# Worked problem: a thin heater between sapphire and silica

## The problem

A thick sapphire block (side 1) at temperature $T_1$ and a thick silica block (side 2) at temperature $T_2$ are pressed together at time $t=0$, with a thin flat heater between them.

| Quantity | Sapphire, side 1 | Silica, side 2 |
|---|---|---|
| Initial temperature $T_i$ | 300 K | 340 K |
| Thermal conductivity $k_i$ | 30 W/(m K), compiled value at 300 K (Toher 2017) | 1.4 W/(m K), assumed |
| Heat capacity per volume $C_i=\rho_i c_i$ | 3 × 10⁶ J/(m³ K), assumed | 1.6 × 10⁶ J/(m³ K), assumed |

The results below therefore belong to a model with these parameters.

**Premises.** Both blocks are half-spaces with constant, isotropic properties. Heat flows along the normal to the interface. The heater has no heat capacity and no thermal resistance, so both surfaces share one temperature.

**Find:**

1. With the heater off, the contact temperature and the heat flux across the interface at $t=$ 1 µs.
2. With the heater releasing a constant 10⁸ W/m² from $t=0$, the division of this power, the interface temperature and the net flux into each block at 1 µs.
3. With the same heater power, the time at which the silica stops losing heat, and the interface temperature at that moment.

**Sign convention.** The flux $q_i$ is positive when heat goes from the interface into block $i$. The depth $z\ge 0$ is measured from the interface into the block considered.

## Step 1: one block with a suddenly changed surface

Let $\theta$ be the temperature change from a block's initial value. It obeys

$$C\,\frac{\partial\theta}{\partial t}=k\,\frac{\partial^2\theta}{\partial z^2}.$$

At $t=0$ the surface jumps by $\theta_0$ and stays there.

> **Stop and predict.** The half-space supplies no length. In which combination can $z$ and $t$ enter $\theta/\theta_0$?

With the diffusivity $a=k/C$, the dimensionless combination is $\eta=z/(2\sqrt{at})$. Setting $\theta=\theta_0 f(\eta)$ turns the heat equation into

$$f''+2\eta f'=0,\qquad\text{so}\qquad f'\propto e^{-\eta^2}.$$

The conditions $f(0)=1$ and $f(\infty)=0$ give $f=\operatorname{erfc}\eta$. Since $f'(0)=-2/\sqrt\pi$, the flux into the block is

$$q=-k\left.\frac{\partial\theta}{\partial z}\right|_{z=0}=\frac{k\,\theta_0}{\sqrt{\pi a t}}=\frac{e\,\theta_0}{\sqrt{\pi t}},\qquad e=\sqrt{kC}=\sqrt{k\rho c}.$$

The quantity $e$ is the **effusivity**. For the two blocks:

- $e_1$ = √(30 W/(m K) × 3 × 10⁶ J/(m³ K)) = 9490 W s$^{1/2}$/(m² K)
- $e_2$ = √(1.4 W/(m K) × 1.6 × 10⁶ J/(m³ K)) = 1500 W s$^{1/2}$/(m² K)

## Step 2: contact with the heater off

> **Stop and predict.** Both fluxes fall as $1/\sqrt t$. What does this imply for the interface temperature?

Try a constant interface temperature $T_c$. No heat is released or stored at the interface, so $q_1+q_2=0$:

$$\frac{e_1(T_c-T_1)}{\sqrt{\pi t}}+\frac{e_2(T_c-T_2)}{\sqrt{\pi t}}=0.$$

The time cancels, so one constant satisfies the balance at every $t>0$:

$$T_c=\frac{e_1T_1+e_2T_2}{e_1+e_2}.$$

Inserting this into $q_1$ gives the flux from silica to sapphire:

$$q_{\text{off}}=\frac{e_1e_2\,(T_2-T_1)}{(e_1+e_2)\sqrt{\pi t}}.$$

**Answer 1.** The contact temperature is $T_c=$ 305.5 K. It lies nearer to the sapphire's initial temperature because $e_1>e_2$. At 1 µs the flux is $q_{\text{off}}=$ 2.92 × 10⁷ W/m².

## Step 3: switch the heater on

The equations are linear, so the heater's effect can be calculated separately and added. Let $s(t)$ be the extra interface temperature that it causes, with $s(0)=0$.

Build $s(t)$ from small steps. A step $s'(u)\,du$ made at time $u$ contributes the flux of Step 1 with elapsed time $t-u$. The heater's flux into block $i$ is therefore

$$p_i(t)=\frac{e_i}{\sqrt\pi}\int_0^t\frac{s'(u)}{\sqrt{t-u}}\,du.$$

> **Stop and predict.** Both blocks see the same $s(t)$. What is $p_1/p_2$?

The integral is common to both sides, so $p_1:p_2=e_1:e_2$. Together the two fluxes carry away the heater power $P$ per area:

$$p_1=\frac{e_1}{e_1+e_2}P,\qquad p_2=\frac{e_2}{e_1+e_2}P.$$

For constant $P$ the integral must be constant. Try $s=B\sqrt t$. The substitution $u=t\sin^2\varphi$ gives

$$\int_0^t\frac{du}{\sqrt{u(t-u)}}=\pi,\qquad\text{so}\qquad p_i=\frac{\sqrt\pi}{2}\,e_iB.$$

Comparison with the shares above fixes $B$:

$$s(t)=\frac{2P}{e_1+e_2}\sqrt{\frac{t}{\pi}}.$$

**Answer 2.** The sapphire receives 86.4 % of the heater power and the silica 13.6 %. At 1 µs the extra temperature is $s=$ 10.3 K, and the interface is at $T_c+s=$ 315.7 K.

The net fluxes include the exchange between the blocks:

- into sapphire: $q_1=p_1+q_{\text{off}}=$ 1.16 × 10⁸ W/m²
- into silica: $q_2=p_2-q_{\text{off}}=$ −1.55 × 10⁷ W/m²

Their sum is $P$. The ratio $e_1:e_2$ applies to the heater's contribution; the net fluxes also contain $q_{\text{off}}$, which has opposite signs on the two sides. The negative $q_2$ means that the silica is still losing heat.

## Step 4: when does the silica stop losing heat?

> **Stop and predict.** Must the interface first reach the silica's initial temperature of 340 K?

Write the net flux into the silica as

$$q_2=\frac{e_2}{e_1+e_2}\left[P-\frac{e_1(T_2-T_1)}{\sqrt{\pi t}}\right].$$

The bracket is negative at early times and vanishes at

$$t_*=\frac1\pi\left[\frac{e_1(T_2-T_1)}{P}\right]^2.$$

Inside the bracket the units are (W s$^{1/2}$ m$^{-2}$ K$^{-1}$)(K)/(W m$^{-2}$) = s$^{1/2}$, so $t_*$ is a time.

Now insert $t_*$ into $s(t)$ and use $T_2-T_c=e_1(T_2-T_1)/(e_1+e_2)$:

$$s(t_*)=\frac{2}{\pi}\,\frac{e_1(T_2-T_1)}{e_1+e_2}=\frac2\pi\,(T_2-T_c).$$

**Answer 3.** The silica stops losing heat at $t_*=$ 4.58 µs. The interface temperature is then $T_c+s(t_*)=$ 327.4 K.

The prediction is settled by the factor $2/\pi<1$: the flux reverses while the interface is still colder than the silica's initial temperature. The silica has lost heat up to $t_*$, and its surface gradient reaches zero before its surface has warmed back to $T_2$. A larger $P$ shortens $t_*$ but leaves the interface temperature at reversal unchanged, because $P$ has cancelled from $s(t_*)$.

The temperature in the silica is plotted against the depth $z$ at $t_*/4$, $t_*$ and $4t_*$, for $P=$ 10⁸ W/m² and initial temperatures $T_1=$ 300 K and $T_2=$ 340 K. At $t_*$ the curve starts out flat at the interface, yet still lies below $T_2$. Before that the temperature rises from the interface into the silica; at $4t_*$ it first falls, so heat enters the block.

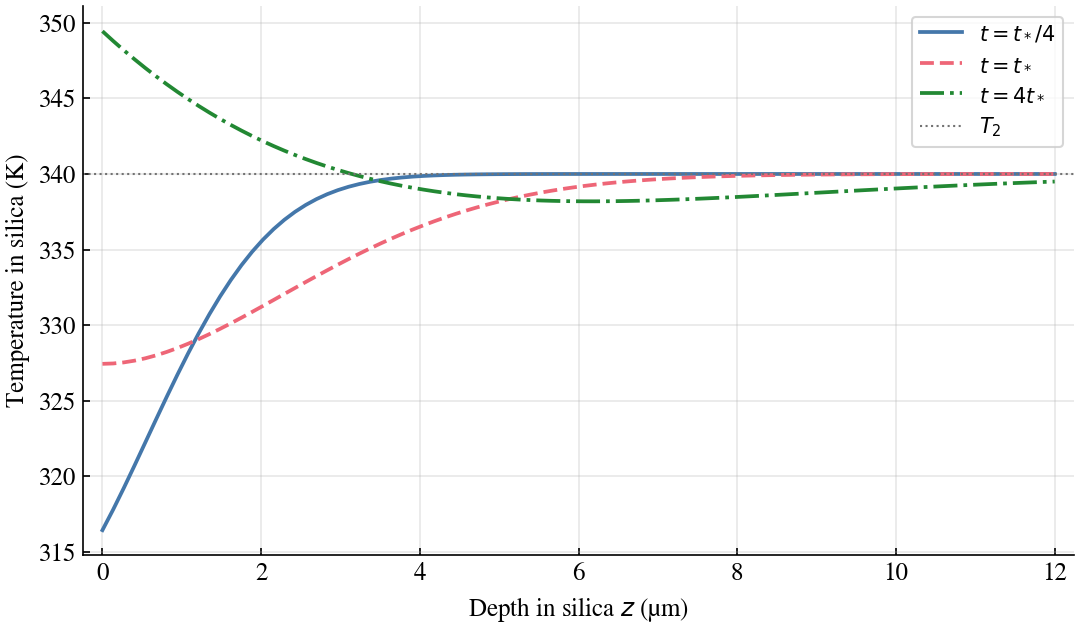

